# What is the shape of the coherent backscattering cone of a half-space?

**Question.** I send a wide ultrasonic beam through water, at normal incidence, into a deep random suspension of short steel rods. Averaged over many arrangements of the rods, the reflected intensity should peak in the direction back to the source. How do I derive the height, shape and angular width of this peak in the diffusion approximation?

**Answer.** The peak comes from interference between each multiple-scattering path and the same path run backwards. Its shape is a Fourier transform of the distribution of distances between the entry and exit points of diffusing energy.

## Premises and conventions

1. The rods fill the half-space $z>0$. Clear water fills $z<0$, and the mean wave crosses the plane $z=0$ without reflection. The wave is a scalar pressure wave with wavenumber $k=2\pi/\lambda$.
2. The rods are dispersed in all three dimensions. Each is modelled as a point scatterer with isotropic amplitude. The scattering mean free path $l$ then equals the transport mean free path $l^*$.
3. The system is linear, reciprocal, static during one measurement and free of absorption.
4. Scattering is weak in the sense $kl\gg1$. After averaging over arrangements, the interference terms kept are those between a path and its reverse.
5. Energy travels between the first and last scattering by diffusion, with $D=vl/3$, where $v$ is the energy speed.
6. The angle $\theta$ is measured from exact backscattering, and $|\theta|\ll1$.

The albedo $\alpha(\theta)$ is the reflected power per unit surface area and unit solid angle, divided by the incident power per unit area. It counts paths with at least two scatterings. A single-scattering path is its own reverse, so it supplies no separate partner with which to interfere.

## Step 1: a path and its reverse

Let a path start at scatterer $\mathbf r_1$ and end at $\mathbf r_n$. With incident and outgoing wavevectors $\mathbf k_i$ and $\mathbf k_f$, its amplitude is

$$A\,e^{i\mathbf k_i\cdot\mathbf r_1-i\mathbf k_f\cdot\mathbf r_n}.$$

The reversed path enters at $\mathbf r_n$ and leaves at $\mathbf r_1$. By reciprocity and isotropic scattering it has the same internal factor $A$. For small $\theta$ the attenuation on the way in and out is also the same for both. Hence

$$\left|A e^{i\mathbf k_i\cdot\mathbf r_1-i\mathbf k_f\cdot\mathbf r_n}+A e^{i\mathbf k_i\cdot\mathbf r_n-i\mathbf k_f\cdot\mathbf r_1}\right|^2
=2|A|^2\left\{1+\cos[(\mathbf k_i+\mathbf k_f)\cdot(\mathbf r_1-\mathbf r_n)]\right\}.$$

Half of this belongs to each member of the pair. In a sum over all paths, every path therefore carries the weight $|A|^2(1+\cos[\dots])$.

Take $\mathbf k_i=k(0,0,1)$ and $\mathbf k_f=k(\sin\theta,0,-\cos\theta)$. Then

$$\mathbf k_i+\mathbf k_f=k(\sin\theta,0,1-\cos\theta)\simeq k(\theta,0,\theta^2/2).$$

The attenuation restricts depth differences to the order of $l$. The depth part of the phase is then of order $kl\theta^2/2=(kl\theta)^2/(2kl)$. For $kl\theta$ of order one, it is small because $kl\gg1$. What remains is $\cos(\mathbf q\cdot\boldsymbol\rho)$, where $\boldsymbol\rho$ is the lateral separation of the end points and

$$q=|\mathbf q|=k|\theta|.$$

## Step 2: the energy balance

Let the incident power per unit area be $F$. At depth $z$ the unscattered beam carries $Fe^{-z/l}$, so the power first scattered per unit volume is $(F/l)e^{-z/l}$.

Let $P(\boldsymbol\rho,z,z')$ be the steady energy density at depth $z'$ produced by a unit-power point source at depth $z$, with lateral separation $\boldsymbol\rho$. An energy density $U$ is scattered at the rate $vU/l$ per unit volume. A fraction $1/(4\pi)$ per unit solid angle goes towards the detector, and $e^{-z'/l}$ of that escapes without another scattering. Including the weight from Step 1,

$$\alpha(\theta)=\frac{v}{4\pi l^2}\int_0^\infty\!dz\int_0^\infty\!dz'\,e^{-(z+z')/l}\int d^2\rho\,[1+\cos(\mathbf q\cdot\boldsymbol\rho)]\,P(\boldsymbol\rho,z,z').$$

Define the lateral Fourier transform

$$p_q(z,z')=\int d^2\rho\,\cos(\mathbf q\cdot\boldsymbol\rho)\,P(\boldsymbol\rho,z,z').$$

The "1" in the bracket gives $p_0$, the incoherent background. The cosine gives $p_q$, the cone.

## Step 3: the boundary

In the diffusion approximation, the power per unit area and solid angle travelling at direction cosine $\mu$ to the $z$ axis is

$$\frac{v}{4\pi}\left(U+\frac{3J_z\mu}{v}\right),\qquad J_z=-D\frac{\partial U}{\partial z}.$$

No diffuse energy enters from the clear water. The inward flux at $z=0$ must vanish:

$$\int_0^1 2\pi\mu\,d\mu\,\frac{v}{4\pi}\left(U+\frac{3J_z\mu}{v}\right)=\frac{vU}{4}+\frac{J_z}{2}=0.$$

With $D=vl/3$ this becomes

$$U=z_0\frac{\partial U}{\partial z}\quad\text{at }z=0,\qquad z_0=\frac{2l}{3}.$$

A straight-line continuation of $U$ reaches zero at $z=-z_0$. I therefore adopt the simpler condition $U=0$ on the plane $z=-z_0$.

This replacement can be checked. The flux condition gives an image source of relative strength $-(1-qz_0)/(1+qz_0)$, referred to the plane $z=0$. The displaced zero plane gives $-e^{-2qz_0}$. Both expand as $-(1-2qz_0+2q^2z_0^2)$ up to second order in $q$. Step 5 divides this factor by $q$, so the two conditions give the same height and the same initial slope of the cone.

## Step 4: the diffusion propagator

Fourier transformation of $-D\nabla^2P=\delta$ along the surface gives

$$-D\left(\frac{\partial^2}{\partial z^2}-q^2\right)p_q(z,z')=\delta(z-z').$$

The solution that vanishes at $z=-z_0$ and decays at large depth is

$$p_q(z,z')=\frac{1}{2Dq}\left[e^{-q|z-z'|}-e^{-q(z+z'+2z_0)}\right].$$

To verify it, note that each exponential satisfies the equation away from $z=z'$. At $z=z'$ the slope changes by $-2q/(2Dq)=-1/D$, as the delta function requires. At $z=-z_0$ the two exponentials cancel.

For $q\to0$,

$$p_0(z,z')=\frac{z+z'+2z_0-|z-z'|}{2D}=\frac{\min(z,z')+z_0}{D}.$$

## Step 5: the depth integrals

The first exponential is symmetric in $z$ and $z'$, so I integrate over $z>z'$ and double:

$$\int_0^\infty\!\!\int_0^\infty e^{-(z+z')/l-q|z-z'|}\,dz\,dz'
=2\int_0^\infty dz'\,e^{-2z'/l}\int_0^\infty ds\,e^{-s(1/l+q)}
=\frac{l^2}{1+ql},$$

where $s=z-z'$. The second exponential factorises:

$$e^{-2qz_0}\left[\int_0^\infty e^{-z(1/l+q)}dz\right]^2=\frac{l^2e^{-2qz_0}}{(1+ql)^2}.$$

Subtracting and dividing by $2Dq$ gives

$$\int_0^\infty\!\!\int_0^\infty e^{-(z+z')/l}p_q\,dz\,dz'
=\frac{l^2}{2Dq}\,\frac{1+ql-e^{-2qz_0}}{(1+ql)^2}
=\frac{l^3}{2D}\,\frac{1+\dfrac{1-e^{-2qz_0}}{ql}}{(1+ql)^2}.$$

The prefactor of $\alpha$ turns $l^3/(2D)$ into

$$\frac{v}{4\pi l^2}\,\frac{l^3}{2D}=\frac{vl}{8\pi D}=\frac{3}{8\pi}.$$

The background is the same expression at $q\to0$, where $(1-e^{-2qz_0})/(ql)\to2z_0/l$. Adding background and cone,

$$\boxed{\alpha(\theta)=\frac{3}{8\pi}\left[1+\frac{2z_0}{l}+\frac{1}{(1+ql)^2}\left(1+\frac{1-e^{-2qz_0}}{ql}\right)\right],\quad q=k|\theta|,\quad z_0=\frac{2l}{3}}$$

The energy speed $v$ has cancelled.

## Step 6: height, cusp and width

Write $x=ql=kl|\theta|$, and let $C(x)$ be the last term in the square bracket:

$$C(x)=\frac{1}{(1+x)^2}\left(1+\frac{1-e^{-4x/3}}{x}\right),\qquad C(0)=\frac73.$$

The background term is also $7/3$. The enhancement over the background is therefore

$$E(\theta)=1+\frac{C(x)}{C(0)}.$$

**Height.** At $\theta=0$ the enhancement is $E=2$. For $x\to\infty$, $C\to0$ and $E\to1$. This limit is compatible with small $\theta$ when $kl\gg1$.

**Cusp.** For general $z_0$, the expansion

$$\frac{1-e^{-2qz_0}}{ql}=\frac{2z_0}{l}-\frac{2z_0^2}{l^2}x+\dots$$

combines with $(1+x)^{-2}=1-2x+\dots$ to give

$$C(x)=1+\frac{2z_0}{l}-2\left(1+\frac{z_0}{l}\right)^2x+\dots$$

With $z_0=2l/3$,

$$E(\theta)=2-\frac{50}{21}\,kl|\theta|+\dots$$

The term linear in $|\theta|$ has opposite slopes on the two sides of $\theta=0$. The tip is a triangular cusp.

**Width.** The identity

$$\frac{1-e^{-4x/3}}{x}=\int_0^{4/3}e^{-xt}\,dt$$

shows that this factor falls as $x$ grows. So does $(1+x)^{-2}$. Hence $C$ decreases steadily and crosses half its peak value once, at the root of $C(x)=7/6$, which is $x_{1/2}=$ 0.334. Both sides of the cone together give the full width at half maximum above the background:

$$\Delta\theta=\frac{2x_{1/2}}{kl^*},$$

where $2x_{1/2}=$ 0.668.

## Numerical illustration: ultrasound among steel rods

Take a wavelength in water of 1.5 mm and an assumed mean free path $l=l^*$ of 10 mm. The premises above define the rest of this model suspension.

The disorder parameter is $kl=$ 41.9. The full width is

$$\Delta\theta=\frac{2x_{1/2}}{kl},$$

which equals 15.9 mrad, or 0.914 degrees. At the half-maximum angle, the depth phase dropped in Step 1 is $kl(1-\cos\theta)=$ 0.0013 rad for a depth difference of one mean free path.

The complete formula gives these enhancements:

| $\theta$ (mrad) | $kl\lvert\theta\rvert$ | $E(\theta)$ |
|---:|---:|---:|
| 0 | 0 | 2 |
| 5 | 0.209 | 1.63 |
| 10 | 0.419 | 1.43 |
| 20 | 0.838 | 1.23 |
| 40 | 1.68 | 1.09 |

For this model, the multiply scattered intensity is doubled at exact backscattering. The excess falls to half its peak value at 7.97 mrad on either side.

Every curve starts at $E=2$ and falls at once with a finite slope, which is steeper for a longer mean free path. Plotted is $E(\theta)$ on one side of the cone for $l=$ 5, 10 and 20 mm, with the wavelength held at 1.5 mm; the other side is the mirror image, so the two meet in the triangular cusp. Each doubling of $l$ halves the angle at which the curve crosses the half-maximum line.

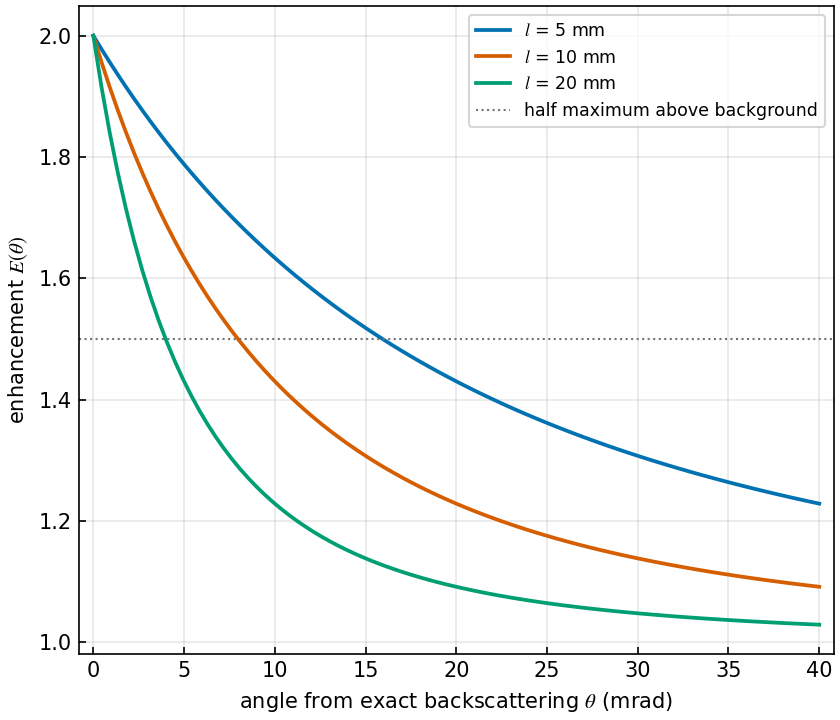

